# SiO pressure threshold for silicide formation under a dioxide

I want the SiO pressure below which a dioxide film on silicon can turn into a disilicide. I also want to know why a film that survives in a closed cell can be lost when the cell is pumped. The reaction is

$$\mathrm{MO_2 + 4\,Si \rightarrow MSi_2 + 2\,SiO(g)}\qquad (1)$$

where M is the metal, Hf in the case of HfO$_2$.

## Premises and conventions

1. The solids are MO$_2$, Si, MSi$_2$ and SiO$_2$. Each is a pure phase of fixed composition, so its activity is 1. I admit no silicate and no other silicide.
2. Interface and strain energies are set to zero. The molar volumes of the solids are set to zero as well, so their chemical potentials depend on temperature alone.
3. SiO is an ideal gas and the sole reacting vapour species. A carrier gas may be present; it is ideal and takes no part in any reaction.
4. The temperature $T$ is uniform, and so is the SiO partial pressure $p$ throughout the stack and the gas next to it. All phases can exchange atoms.
5. The wafer holds more silicon than the reactions can consume.

Amounts are counted per unit wafer area. The film holds an amount $N$ of MO$_2$ and the interface layer an amount $\sigma$ of SiO$_2$. No silicide is present at the start. The gas volume per unit area is the gap height $d$.

The interface layer brings in a second reaction:

$$\mathrm{SiO_2 + Si \rightarrow 2\,SiO(g)}\qquad (2)$$

Subtracting (2) from (1) removes the gas and leaves a reaction among solids:

$$\mathrm{MO_2 + 3\,Si \rightarrow MSi_2 + SiO_2}\qquad (3)$$

The standard free energies, per mole of reaction as written, therefore obey

$$\Delta G_3^\circ=\Delta G_1^\circ-\Delta G_2^\circ .$$

The standard state of SiO is the ideal gas at pressure $p^\circ$. I call the extents of (1) and (2) $\xi$ and $\eta$. They satisfy $0\le\xi\le N$ and $\eta\le\sigma$, and a negative $\eta$ means that SiO$_2$ has grown.

## Threshold at a held SiO pressure

The chemical potential of the ideal gas is

$$\mu=\mu^\circ+RT\ln\frac{p}{p^\circ}.$$

Suppose that the flow and the pump hold $p$ fixed. The surroundings then act as a reservoir of SiO at chemical potential $\mu$. One mole of reaction (1) delivers two moles of SiO to it. The free energy of stack and reservoir together changes by

$$\Delta_rG_1(p)=\mu_{\mathrm{MSi_2}}+2\mu-\mu_{\mathrm{MO_2}}-4\mu_{\mathrm{Si}} .$$

I insert $\mu$ and collect the standard terms into $\Delta G_1^\circ$:

$$\Delta_rG_1(p)=\Delta G_1^\circ+2RT\ln\frac{p}{p^\circ}.$$

At fixed temperature the second law lets the reaction run forward if this quantity is negative. Dividing by $2RT$, which is positive, keeps the direction of the inequality:

$$\ln\frac{p}{p^\circ}<-\frac{\Delta G_1^\circ}{2RT}.$$

The exponential function is increasing, so this is equivalent to

$$\boxed{\,p<p^*,\qquad p^*=p^\circ\exp\!\left(-\frac{\Delta G_1^\circ}{2RT}\right)}$$

The 2 in the denominator is the number of moles of SiO per mole of reaction.

With $p$ held fixed, $\Delta_rG_1$ does not depend on $\xi$. If it is negative at the start, it stays negative until a reactant runs out. By premise 5 that reactant is MO$_2$, so the state of lowest free energy has $\xi=N$: the whole film has become silicide. The argument gives the direction and the end state. It contains no rate.

## Closed cell without an interface layer

Now I close the cell, with no SiO in the gas and $\sigma=0$. The pressure is no longer imposed; it follows from the reaction. At fixed $T$ and $d$ the Helmholtz energy is the quantity that is minimised.

For an amount $n$ of SiO per unit area, $p=nRT/d$, and the gas contributes

$$F_g=n\mu-pd=n\left[\mu^\circ+RT\ln\frac{nRT}{p^\circ d}-RT\right].$$

Reaction (1) produces $n=2\xi$. I add the solids and measure the energy from the starting state. The terms in $\mu^\circ$ combine with the solids to give $\Delta G_1^\circ$:

$$F(\xi)=\xi\,\Delta G_1^\circ+2\xi RT\left[\ln\frac{2\xi RT}{p^\circ d}-1\right].$$

The first two derivatives are

$$\frac{dF}{d\xi}=\Delta G_1^\circ+2RT\ln\frac{2\xi RT}{p^\circ d},\qquad \frac{d^2F}{d\xi^2}=\frac{2RT}{\xi}>0 .$$

The first derivative is $\Delta_rG_1$ at the current pressure. It tends to $-\infty$ as $\xi\to0$, so a cell that starts without SiO forms some silicide whatever the value of $\Delta G_1^\circ$. Let $\Delta G_3^\circ>0$. As long as $p\le p^*$, the free energy of reaction (2) is then at most $\Delta G_2^\circ-\Delta G_1^\circ=-\Delta G_3^\circ<0$, so no SiO$_2$ forms and $\eta$ stays zero. Reaction (1) stops when the pressure has risen to $p^*$, at

$$\xi_{\rm eq}=\frac{p^*d}{2RT},$$

provided that this is smaller than $N$. The positive second derivative makes this point the minimum. The converted fraction of the film is

$$\phi=\frac{p^*d}{2RTN}.$$

In this cell the film is thus preserved up to the fraction $\phi$, which is proportional to the gap height. Strict stability needs another source of SiO, and the interface layer is one.

## Closed cell with an interface layer

With SiO$_2$ present both reactions feed the gas, and $n=2(\xi+\eta)$. The same bookkeeping gives

$$F(\xi,\eta)=\xi\,\Delta G_1^\circ+\eta\,\Delta G_2^\circ+nRT\left[\ln\frac{nRT}{p^\circ d}-1\right].$$

Its partial derivatives are

$$\frac{\partial F}{\partial\xi}=\Delta G_1^\circ+2RT\ln\frac{p}{p^\circ},\qquad
\frac{\partial F}{\partial\eta}=\Delta G_2^\circ+2RT\ln\frac{p}{p^\circ}.$$

The second one vanishes at the SiO pressure of silicon in equilibrium with SiO$_2$:

$$p_s=p^\circ\exp\!\left(-\frac{\Delta G_2^\circ}{2RT}\right).$$

I consider the state $\xi=0$, $\eta=\eta_s$, where

$$\eta_s=\frac{p_sd}{2RT}.$$

It can be reached if the layer is large enough, $\sigma\ge\eta_s$. At this state the first derivative is

$$\frac{\partial F}{\partial\xi}=\Delta G_1^\circ-\Delta G_2^\circ=\Delta G_3^\circ .$$

The function $n\ln n$ is convex, $n$ is linear in the extents, and the remaining terms of $F$ are linear. Hence $F$ is convex and lies on or above its tangent plane:

$$F(\xi,\eta)\ge F(0,\eta_s)+\xi\,\Delta G_3^\circ .$$

For $\Delta G_3^\circ>0$ and $\xi\ge0$ the right-hand side is smallest at $\xi=0$. The equilibrium state of the closed cell then contains no silicide. The two conditions $\Delta G_3^\circ>0$ and $\sigma\ge\eta_s$ are thus sufficient for the dioxide to be stable in the closed cell.

## What pumping changes

Dividing the two pressures gives

$$\frac{p^*}{p_s}=\exp\!\left(-\frac{\Delta G_3^\circ}{2RT}\right).$$

For $\Delta G_3^\circ>0$ the silicide threshold therefore lies below the pressure that the interface layer maintains in the closed cell. The closed cell sits on the safe side because its SiO cannot leave.

When the pressure is held at $p$ from outside, the free energy of stack and reservoir, measured from the starting state, is

$$\Phi=\xi\,\Delta_rG_1(p)+\eta\,\Delta_rG_2(p),\qquad \Delta_rG_2(p)=\Delta G_2^\circ+2RT\ln\frac{p}{p^\circ}.$$

This is linear in both extents, so the signs of the two coefficients decide the outcome. For $\Delta G_3^\circ>0$ I get three ranges:

| Held SiO pressure | $\Delta_rG_1$ | $\Delta_rG_2$ | Favoured change |
|---|---|---|---|
| $p>p_s$ | positive | positive | SiO$_2$ grows, MO$_2$ stays |
| $p^*<p<p_s$ | positive | negative | SiO$_2$ is removed, MO$_2$ stays |
| $p<p^*$ | negative | negative | SiO$_2$ is removed, MO$_2$ becomes MSi$_2$ |

The middle range is the window for scavenging: the interface layer can be removed without a driving force for silicide. Pumping below $p^*$ leaves this window and destabilises the same dioxide that the closed cell protects. The sign of $\Delta G_3^\circ$ has not changed. The oxygen now leaves as SiO gas, where in reaction (3) it had to stay as SiO$_2$.

## Moving threshold during a temperature ramp

In a spike anneal $T$ changes while the pump may hold $p$ constant. I take the standard enthalpy $\Delta H_1^\circ$ and entropy $\Delta S_1^\circ$ of reaction (1) as constant over the ramp interval considered. Then

$$\ln\frac{p^*(T)}{p^\circ}=-\frac{\Delta H_1^\circ}{2RT}+\frac{\Delta S_1^\circ}{2R},\qquad
\frac{d\ln p^*}{dT}=\frac{\Delta H_1^\circ}{2RT^2}.$$

For $\Delta H_1^\circ>0$ the threshold rises with temperature. A held pressure below $p^*$ at the peak temperature $T_p$ is crossed by the threshold at some lower temperature $T_{\rm on}$. Subtracting the logarithm at $T_p$ from that at $T_{\rm on}$ removes the entropy:

$$\ln\frac{p}{p^*(T_p)}=-\frac{\Delta H_1^\circ}{2R}\left(\frac1{T_{\rm on}}-\frac1{T_p}\right).$$

Solving for the crossing temperature gives

$$\frac1{T_{\rm on}}=\frac1{T_p}+\frac{2R}{\Delta H_1^\circ}\ln\frac{p^*(T_p)}{p}.$$

Silicide formation is favoured during the part of the spike that lies above $T_{\rm on}$.

## Numerical illustration: a dioxide gate film at 1300 K

I use a model stack with the stoichiometry of HfO$_2$ on Si, an SiO$_2$ interface layer and a spike peak of 1300 K. The reaction energies are assumed, so the results belong to the model and are not thermochemical data for HfO$_2$.

The inputs are:

- standard pressure $p^\circ$ = 100 kPa;
- assumed $\Delta G_2^\circ$ = 250 kJ/mol and assumed $\Delta G_3^\circ$ = 50 kJ/mol, both at the peak temperature;
- assumed $\Delta H_1^\circ$ = 750 kJ/mol;
- assumed film content $N$ = 10⁻⁴ mol/m² and assumed interface-layer content $\sigma$ = 2 × 10⁻⁵ mol/m²;
- gap height $d$ = 1 mm for the closed cell;
- SiO pressure held by the pump $p$ = 0.01 Pa.

**Thresholds.** The sum of the two reaction energies is $\Delta G_1^\circ$ = 300 kJ/mol. At the peak temperature this gives

- $p^*$ = 0.0940 Pa for silicide formation;
- $p_s$ = 0.950 Pa for silicon with SiO$_2$.

**Closed cell.** To fill the gap to $p_s$, the interface layer gives up $\eta_s$ = 4.39 × 10⁻⁸ mol/m², which is 0.220 % of its content. The condition $\sigma\ge\eta_s$ is met. Since $\Delta G_3^\circ$ is positive, the equilibrium state at the peak temperature contains no silicide. Without the interface layer, the same cell would convert 0.00435 % of the film before the pressure reached $p^*$.

**Pumped cell.** The held pressure lies below $p^*$. The reaction free energies become

- $\Delta_rG_1$ = −48.4 kJ/mol;
- $\Delta_rG_2$ = −98.4 kJ/mol.

Both are negative, so the interface layer and the dioxide both lose their stability. The difference between them is still $\Delta G_3^\circ$. Complete conversion of the film and removal of the layer would release $2(N+\sigma)$ = 2.40 × 10⁻⁴ mol/m² of SiO.

The plot below shows both reaction free energies against the held SiO pressure at 1300 K, with $\Delta G_2^\circ$ = 250 kJ/mol and $\Delta G_3^\circ$ = 50 kJ/mol. The two lines are parallel and cross zero at $p^*$ and $p_s$. Between these pressures only $\Delta_rG_2$ is negative, which is the window for scavenging; below $p^*$ both are negative.

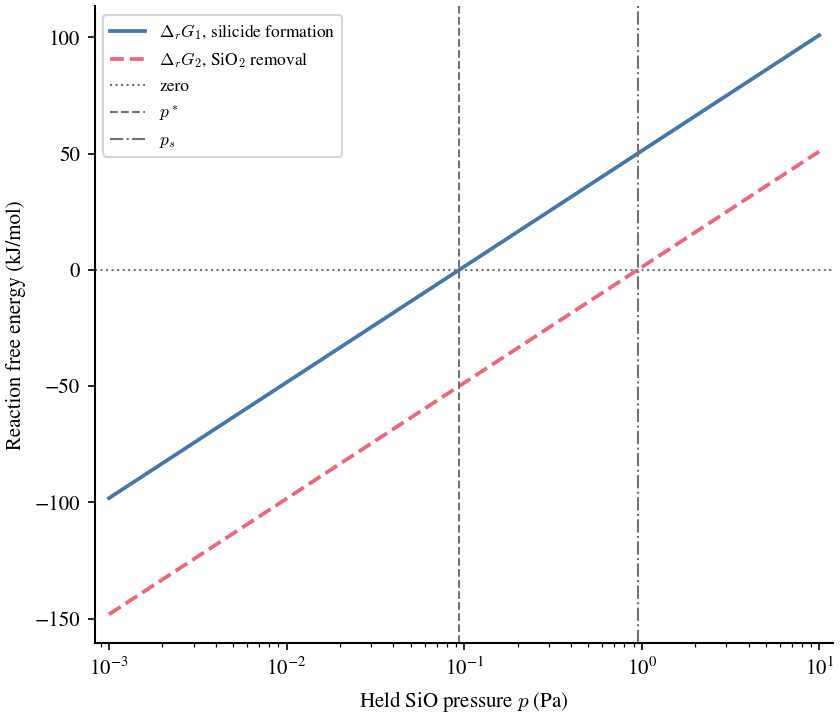

**Ramp.** At the held pressure the crossing temperature is $T_{\rm on}$ = 1221 K. In this model the driving force for silicide exists during the part of the spike between $T_{\rm on}$ and the peak. To keep the dioxide stable at the peak while the interface layer is removed, the SiO pressure has to be held between 0.0940 Pa and 0.950 Pa.